\section*{Rate bias from random barrier errors}

\textbf{Student:} I have an ensemble of machine-learned potentials for the water pulse in zirconia deposition. Each one predicts a barrier for the dissociation of an adsorbed water molecule into two surface hydroxyls. The barrier errors have zero mean. So the ensemble-average rate must be right as well.

\textbf{Lecturer:} That does not follow, because the rate is not linear in the barrier. Take two potentials at 600~K, one with its barrier too high by 0.06~eV and one with it too low by the same amount. Their mean error is zero. The first multiplies the correct rate by 0.313, the second by 3.19, and the mean of these factors is 1.75.

\textbf{Student:} Two potentials prove little. What happens with a full distribution of errors?

\textbf{Lecturer:} Let us fix the model first. Energies are per molecule, $k_{\mathrm B}$ is Boltzmann's constant, and $\beta=1/(k_{\mathrm B}T)$. The correct barrier is $E_0$, and a potential predicts $E=E_0+\delta$. The error $\delta$ is Gaussian with mean zero and standard deviation $s$. Each potential gives the rate constant
\begin{equation}
k(E)=A\,e^{-\beta E},
\label{eq:arr}
\end{equation}
with the same prefactor $A$. Neither $A$ nor $s$ depends on temperature. Angle brackets denote the expectation over the error distribution. Surface coverages are held fixed, so rates and rate constants share the same ratio. We want two quantities:
\begin{equation}
B=\frac{\langle k\rangle}{k(E_0)}=\langle e^{-\beta\delta}\rangle,
\qquad
E_{\mathrm{app}}=-\frac{d\ln\langle k\rangle}{d\beta}
=k_{\mathrm B}T^2\,\frac{d\ln\langle k\rangle}{dT}.
\label{eq:def}
\end{equation}
The two forms of $E_{\mathrm{app}}$ agree because $d\beta/dT=-1/(k_{\mathrm B}T^2)$. The claim is
\begin{equation}
B=\exp\!\left(\frac{s^2}{2k_{\mathrm B}^2T^2}\right),
\qquad
E_{\mathrm{app}}=E_0-\frac{s^2}{k_{\mathrm B}T}.
\label{eq:claim}
\end{equation}

\subsection*{First derivation: completing the square}

\textbf{Student:} Then show me the integral, with no steps missing.

\textbf{Lecturer:} Write the expectation with the normalized Gaussian density:
\begin{equation}
B=\frac{1}{\sqrt{2\pi}\,s}\int_{-\infty}^{\infty}
\exp\!\left(-\frac{\delta^2}{2s^2}-\beta\delta\right)d\delta .
\label{eq:int}
\end{equation}
The exponent is a quadratic in $\delta$. Completing the square gives
\begin{equation}
-\frac{\delta^2}{2s^2}-\beta\delta
=-\frac{(\delta+\beta s^2)^2}{2s^2}+\frac{\beta^2s^2}{2}.
\label{eq:square}
\end{equation}
The last term does not contain $\delta$ and leaves the integral as a factor. In the rest, substitute $y=\delta+\beta s^2$. The limits stay infinite and $dy=d\delta$, so
\begin{equation}
B=e^{\beta^2s^2/2}\;\frac{1}{\sqrt{2\pi}\,s}
\int_{-\infty}^{\infty}e^{-y^2/(2s^2)}\,dy
=e^{\beta^2s^2/2}.
\label{eq:B}
\end{equation}
The remaining integral is the normalization of the Gaussian, which equals one together with its prefactor. That is the first half of the claim.

For the second half, take the logarithm of $\langle k\rangle=B\,k(E_0)$:
\begin{equation}
\ln\langle k\rangle=\ln A-\beta E_0+\frac{\beta^2s^2}{2}.
\label{eq:log}
\end{equation}
Differentiate with respect to $\beta$ at constant $A$ and $s$, and change the sign:
\begin{equation}
E_{\mathrm{app}}=E_0-\beta s^2=E_0-\frac{s^2}{k_{\mathrm B}T}.
\label{eq:app}
\end{equation}

\textbf{Student:} The algebra is fine, but I don't see how unbiased barriers can produce a lower activation energy.

\textbf{Lecturer:} Differentiate the average itself instead of its closed form. Each member contributes $-dk/d\beta=E\,k$, so
\begin{equation}
E_{\mathrm{app}}=\frac{\langle E\,k(E)\rangle}{\langle k(E)\rangle}.
\label{eq:weighted}
\end{equation}
This is a mean barrier in which each potential is weighted by its rate. Equation~\eqref{eq:square} shows the weighted distribution of errors: a Gaussian of the same width $s$, with its centre moved from zero to $-\beta s^2$. Potentials with low barriers carry more weight, and the mean moves down by $\beta s^2$.

\textbf{Student:} Now I have an objection. If the activation energy drops by $\beta s^2$, the rate should rise by $\exp(\beta\cdot\beta s^2)=\exp(\beta^2s^2)$. You have half of that in the exponent. One of your two results is wrong.

\textbf{Lecturer:} Your step assumes that the apparent prefactor remains $A$. Compute it. The tangent to the Arrhenius plot at $\beta$ has the intercept
\begin{equation}
\ln A_{\mathrm{app}}=\ln\langle k\rangle+\beta E_{\mathrm{app}}
=\ln A-\frac{\beta^2s^2}{2}.
\label{eq:Aapp}
\end{equation}
So the apparent prefactor is too small by the factor $B$. The lower activation energy contributes $B^2$, the lower prefactor contributes $1/B$, and the product is $B$.

\textbf{Student:} Another objection. A Gaussian extends to minus infinity. Some of your potentials have negative barriers, and those have the largest rates of all.

\textbf{Lecturer:} The model applies equation~\eqref{eq:arr} to every real $E$, and that is a premise. We can compute how much of the average comes from $E<0$. The weighted distribution of $E$ is a Gaussian with centre $E_0-\beta s^2$ and width $s$, so the share is
\begin{equation}
f_-=\frac12\,\mathrm{erfc}\!\left(\frac{E_0-\beta s^2}{\sqrt2\,s}\right).
\label{eq:neg}
\end{equation}
For a model surface with an assumed correct barrier of 0.6~eV, at 600~K and $s=$ 0.06~eV, this share is below one millionth.

\subsection*{Second derivation: adding errors}

\textbf{Student:} Everything so far rests on one integral. I would trust the result more if it came out without that integral.

\textbf{Lecturer:} Then we use a symmetry, and we obtain the activation energy first. Define
\begin{equation}
L(\beta)=\ln\langle e^{-\beta\delta}\rangle .
\label{eq:L}
\end{equation}
The Gaussian density falls faster than any exponential $e^{c|\delta|}$ grows. The average is therefore finite for every $\beta$, and we may differentiate inside it as often as needed. From $\ln\langle k\rangle=\ln A-\beta E_0+L(\beta)$ we get
\begin{equation}
E_{\mathrm{app}}=E_0-L'(\beta).
\label{eq:EL}
\end{equation}
The task is to find $L'$.

Take two independent errors $\delta_1$ and $\delta_2$ from the same distribution. Their joint density is proportional to $\exp[-(\delta_1^2+\delta_2^2)/(2s^2)]$. It depends on the distance from the origin of the $(\delta_1,\delta_2)$ plane and not on direction. A rotation of the axes by $45^\circ$ leaves it unchanged. One of the rotated coordinates is
\begin{equation}
\delta_+=\frac{\delta_1+\delta_2}{\sqrt2},
\label{eq:plus}
\end{equation}
so $\delta_+$ has the same distribution as $\delta_1$.

\textbf{Student:} What does that say about rates?

\textbf{Lecturer:} Average $e^{-\beta\delta_+}$ in two ways. Since $\delta_+$ is distributed like $\delta$, the result is $e^{L(\beta)}$. Since $\delta_1$ and $\delta_2$ are independent, the average is also a product of two equal factors, each $e^{L(\beta/\sqrt2)}$. Equate the logarithms:
\begin{equation}
L(\beta)=2\,L\!\left(\frac{\beta}{\sqrt2}\right).
\label{eq:func}
\end{equation}
Differentiate with respect to $\beta$:
\begin{equation}
L'(\beta)=\sqrt2\,L'\!\left(\frac{\beta}{\sqrt2}\right).
\label{eq:funcd}
\end{equation}
Apply this relation $n$ times, and write $h_n=2^{-n/2}\beta$:
\begin{equation}
L'(\beta)=2^{n/2}L'(h_n)=\beta\,\frac{L'(h_n)}{h_n}.
\label{eq:iter}
\end{equation}

\textbf{Student:} You have traded one unknown for another. You don't know $L'(h_n)$ either.

\textbf{Lecturer:} I know it near zero, and $h_n$ goes to zero as $n$ grows. Differentiating equation~\eqref{eq:L} once and twice at $\beta=0$ gives
\begin{equation}
L'(0)=-\langle\delta\rangle=0,
\qquad
L''(0)=\langle\delta^2\rangle-\langle\delta\rangle^2=s^2.
\label{eq:moments}
\end{equation}
Because $L'(0)=0$, the quotient $L'(h_n)/h_n$ is a difference quotient of $L'$ at the origin, and it tends to $L''(0)$. The left side of equation~\eqref{eq:iter} does not depend on $n$. Hence
\begin{equation}
L'(\beta)=\beta s^2,
\qquad
E_{\mathrm{app}}=E_0-\beta s^2=E_0-\frac{s^2}{k_{\mathrm B}T}.
\label{eq:second}
\end{equation}
The bias follows by integration from $\beta=0$, where $L(0)=\ln 1=0$:
\begin{equation}
\ln B=L(\beta)=\int_0^\beta b\,s^2\,db=\frac{\beta^2s^2}{2}
=\frac{s^2}{2k_{\mathrm B}^2T^2}.
\label{eq:secondB}
\end{equation}

\textbf{Student:} So at infinite temperature there is no bias, and it builds up as the surface cools.

\textbf{Lecturer:} Yes, within the model. At $\beta=0$ every potential gives the rate constant $A$, whatever its barrier. As $\beta$ rises, $\ln B$ grows at the rate $\beta s^2$, which is the lowering of the activation energy.

Temperature runs along the horizontal axis of the plot, and each curve gives the bias $B$ at a fixed $s$ of 0.03, 0.06 or 0.09~eV. All three curves rise as the surface cools, and the bias is larger and climbs more steeply for the wider error distributions.

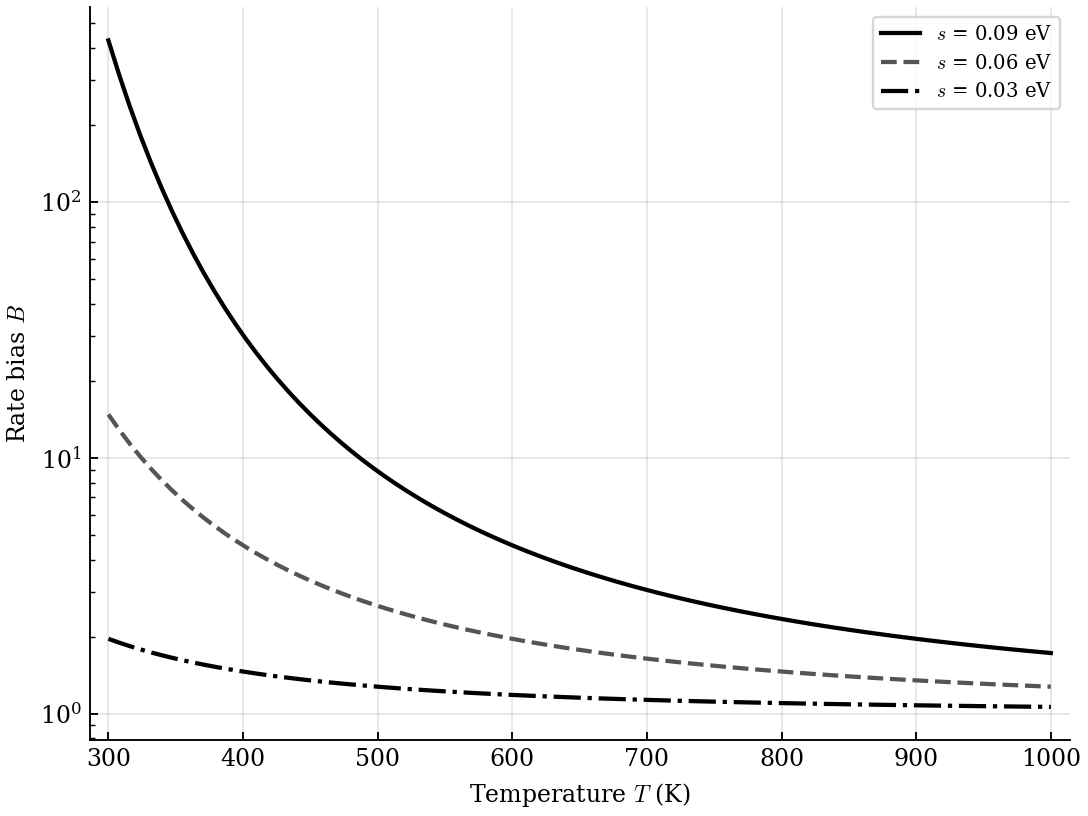

\subsection*{The numbers at one temperature}

\textbf{Student:} Put in my conditions.

\textbf{Lecturer:} At 600~K the thermal energy is $k_{\mathrm B}T=$ 51.7~meV. With $s=$ 0.06~eV the ratio $s/(k_{\mathrm B}T)$ is 1.16. Then
\begin{equation}
B=1.96,
\qquad
\frac{s^2}{k_{\mathrm B}T}=69.6\ \mathrm{meV}.
\label{eq:num}
\end{equation}
Neither number needs $E_0$ or $A$. For the model surface with its assumed barrier of 0.6~eV, the apparent activation energy is 0.530~eV.

\textbf{Student:} I don't take a derivative at one temperature. I compute the average rate at 550~K and at 650~K and draw a line through the two points.

\textbf{Lecturer:} Then you measure a secant. With $\beta_1$ and $\beta_2$ for the two temperatures, equation~\eqref{eq:log} gives
\begin{equation}
E_{\mathrm{line}}=-\frac{\ln\langle k\rangle_1-\ln\langle k\rangle_2}{\beta_1-\beta_2}
=E_0-\frac{s^2(\beta_1+\beta_2)}{2},
\label{eq:secant}
\end{equation}
since $\beta_1^2-\beta_2^2=(\beta_1-\beta_2)(\beta_1+\beta_2)$. Your line is too shallow by 70.1~meV.

\textbf{Student:} I can train more potentials. The bias will average out.

\textbf{Lecturer:} It will not. The expectation of a sum is the sum of the expectations. The mean rate of $n$ potentials therefore has the expectation $B\,k(E_0)$ for every $n$. More independent potentials reduce the scatter about that value and leave the value where it is.

\textbf{Student:} Then what should I average?

\textbf{Lecturer:} Average the logarithm, which is linear in the barrier:
\begin{equation}
\langle\ln k\rangle=\ln A-\beta E_0-\beta\langle\delta\rangle=\ln k(E_0).
\label{eq:geo}
\end{equation}
The exponential of this expectation is the correct rate constant. If you know $s$, you can also divide the average rate by $B$.

\textbf{Student:} And if I have a single potential? Is its rate too large by $B$?

\textbf{Lecturer:} No. Its error $\delta$ is one fixed number. Its rate is wrong by the factor $e^{-\beta\delta}$, and its activation energy is $E_0+\delta$. The Gaussian is symmetric, so a potential drawn at random overestimates the rate with probability one half. The factor exceeds $B$ when $\delta<-\beta s^2/2$, which has the probability
\begin{equation}
P=\frac12\,\mathrm{erfc}\!\left(\frac{\beta s}{2\sqrt2}\right)=0.281
\label{eq:over}
\end{equation}
under your conditions. The mean of the individual activation energies is $\langle E_0+\delta\rangle=E_0$. The lowering appears when you average the rates first and take the slope afterwards.

\subsection*{What each route assumes}

\textbf{Student:} Both routes use a Gaussian. In what sense are they independent?

\textbf{Lecturer:} They use different properties of it. Start with what they share:
\begin{itemize}
\item Equation~\eqref{eq:arr} holds for every predicted barrier, with one prefactor $A$ for all potentials.
\item The errors are Gaussian with mean zero about one correct barrier $E_0$.
\item The average is the expectation over that distribution, at fixed coverages.
\item $A$ and $s$ do not depend on temperature. The activation energy needs this. The bias at one temperature does not.
\end{itemize}

The first route assumes the explicit normalized density. Its working step is a shift of the integration variable. It finds $B$ first, and the activation energy is a derivative of $\ln B$.

The second route assumes that the joint density of two independent errors is unchanged by rotation, that the mean is zero and the variance is $s^2$, and that $L$ can be differentiated twice. It never evaluates the integral in equation~\eqref{eq:int}. It finds the activation energy first, and $B$ is an integral of the lowering.

\textbf{Student:} Suppose my errors grow with temperature, because hotter surfaces visit geometries far from the training set. What breaks?

\textbf{Lecturer:} In the first route, equation~\eqref{eq:B} still holds at each temperature with the value of $s$ at that temperature. The derivative gains a term:
\begin{equation}
E_{\mathrm{app}}=E_0-\beta s^2-\beta^2 s\,\frac{ds}{d\beta}.
\label{eq:sT}
\end{equation}
If $s$ grows with temperature, $ds/d\beta$ is negative and the extra term raises $E_{\mathrm{app}}$.

In the second route, you freeze the error distribution at the temperature of interest and treat the argument of $L$ as an auxiliary variable. Equation~\eqref{eq:secondB} then gives the same $B$. But $L'$ is no longer the whole change of slope, because the distribution itself changes along the Arrhenius plot. Equation~\eqref{eq:EL} has to be replaced by the full derivative of $\beta^2s^2/2$, which returns equation~\eqref{eq:sT}.

\textbf{Student:} So zero-mean barriers give a biased average rate, and the slope of that average is biased too.

\textbf{Lecturer:} Yes, and both follow from the single term $\beta^2s^2/2$ in $\ln\langle k\rangle$: its value is the logarithm of the bias, and its derivative at constant $s$ is the lowering of the activation energy.